# Steam–hydrogen window for oxidising silicon beside cobalt

**Conventions.** Let $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. $G_i$ is the standard free energy of formation per mole of formula units at temperature $T$, and $g_i$ is the same quantity per mole of O atoms. $R$ without a subscript is the gas constant; $R_i$ is a limiting value of $r$.

**Premises.** The gases are ideal and share one standard pressure. Si, SiO₂, Co and CoO are pure phases of unit activity. No other oxides, silicides or silicates are considered.

**Model at 700 °C (973.15 K).** The free energies are assumed round values, so the numerical results belong to the model.

| Compound | Assumed $G_i$ (kJ/mol) | O atoms per formula |
|---|---|---|
| SiO₂ | −730 | 2 |
| CoO | −165 | 1 |
| H₂O | −190 | 1 |

## Wrong attempt: do not use

This attempt inserts the tabulated $G_i$ directly. Primes mark its results:

$$R'_{\mathrm{Si}}=\exp\frac{G_{\mathrm{SiO_2}}-G_{\mathrm{H_2O}}}{RT},\qquad R'_{\mathrm{Co}}=\exp\frac{G_{\mathrm{CoO}}-G_{\mathrm{H_2O}}}{RT}.$$

It gives a window from 1.0 × 10⁻²⁹ to 22, with the wrong width $R'_{\mathrm{Co}}/R'_{\mathrm{Si}}$ = 2.1 × 10³⁰.

## Symptom

At the lower limit, silicon and silica should be in equilibrium. The balanced reaction is

$$\mathrm{Si+2H_2O\rightarrow SiO_2+2H_2},$$

$$\Delta G=G_{\mathrm{SiO_2}}-2G_{\mathrm{H_2O}}-2RT\ln r.$$

Inserting $r=R'_{\mathrm{Si}}$ gives $\Delta G=-G_{\mathrm{SiO_2}}$, which is 730 kJ/mol instead of zero. At the supposed onset of oxidation, silica is therefore reduced.

The mixture $r=1$ does not expose the slip, because it lies inside both the wrong and the correct window.

## Faulty line

The fault is the expression for $R'_{\mathrm{Si}}$. It subtracts the free energy of one H₂O, which carries one O atom, from that of one SiO₂, which holds two. The cobalt limit survives because CoO holds one O atom.

## Mended derivation

For an oxide $\mathrm{M}_x\mathrm{O}_y$, write the reaction for one transferred O atom:

$$\frac{x}{y}\,\mathrm{M}+\mathrm{H_2O}\rightarrow\frac{1}{y}\,\mathrm{M}_x\mathrm{O}_y+\mathrm{H_2}.$$

With $g_i=G_i/y$ and $g_{\mathrm{H_2O}}=G_{\mathrm{H_2O}}$,

$$\Delta G_i=g_i-g_{\mathrm{H_2O}}-RT\ln r.$$

Oxidation is favoured for $\Delta G_i<0$, that is, for $r>R_i$ with

$$R_i=\exp\frac{g_i-g_{\mathrm{H_2O}}}{RT}.$$

Silicon must lie above its limit and cobalt below its own:

$$\boxed{R_{\mathrm{Si}}<\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}<R_{\mathrm{Co}},\qquad \frac{R_{\mathrm{Co}}}{R_{\mathrm{Si}}}=\exp\frac{g_{\mathrm{Co}}-g_{\mathrm{Si}}}{RT}}$$

Here $g_{\mathrm{Si}}=G_{\mathrm{SiO_2}}/2$ and $g_{\mathrm{Co}}=G_{\mathrm{CoO}}$. The window exists if $g_{\mathrm{Co}}>g_{\mathrm{Si}}$. The water term cancels from its width.

## Size of the error

| Quantity | Wrong | Correct |
|---|---|---|
| Lower limit of $r$ | 1.0 × 10⁻²⁹ | 4.0 × 10⁻¹⁰ |
| Upper limit of $r$ | 22 | 22 |
| Width, upper/lower | 2.1 × 10³⁰ | 5.4 × 10¹⁰ |

The slip lowers the silicon limit and widens the window by the same factor,

$$\frac{R_{\mathrm{Si}}}{R'_{\mathrm{Si}}}=\exp\left(-\frac{G_{\mathrm{SiO_2}}}{2RT}\right),$$

which is 3.9 × 10¹⁹ in this model, or 19.6 decades. Throughout that added range, $R'_{\mathrm{Si}}<r<R_{\mathrm{Si}}$, the wrong window promises oxidation of silicon while the balanced reaction reduces silica.

The oxidation criterion $\Delta G_i<0$, equivalent to $r>R_i$, is illustrated by plotting $\Delta G_i$ per mole of O atoms against $r$ for silicon and cobalt, with the temperature fixed at 700 °C and the assumed free energies unchanged. The lines cross zero at $R_{\mathrm{Si}}$ and $R_{\mathrm{Co}}$, and only between these limits is silicon below zero while cobalt is above it. At the wrong limit $R'_{\mathrm{Si}}$ the silicon line still lies 365 kJ/mol above zero.

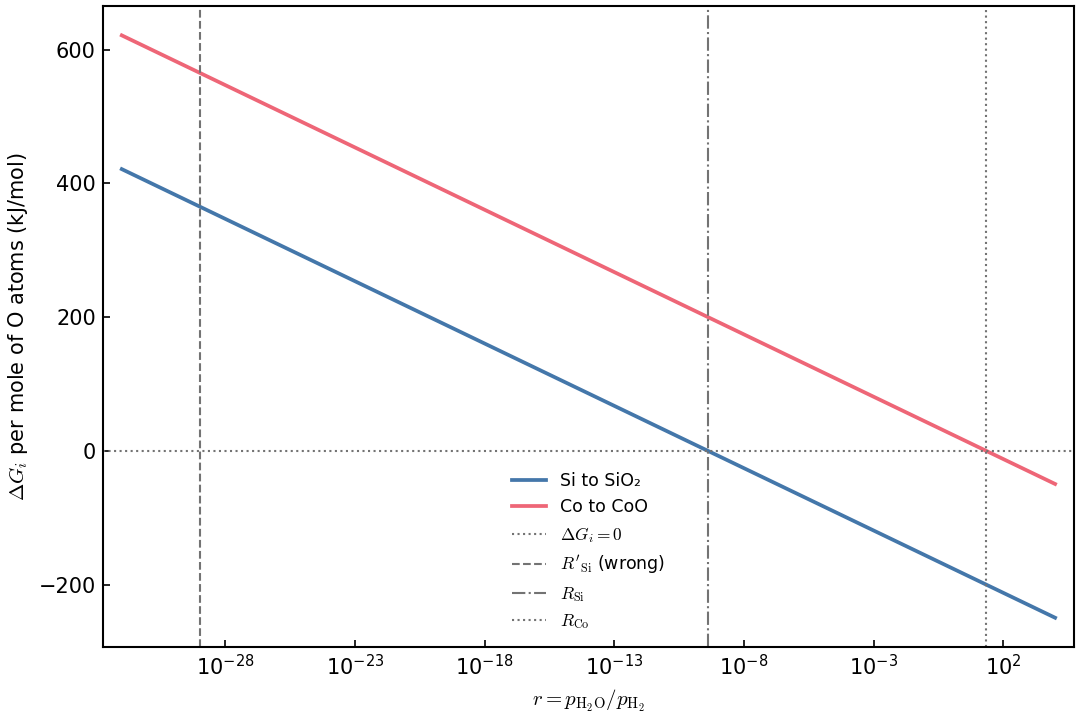

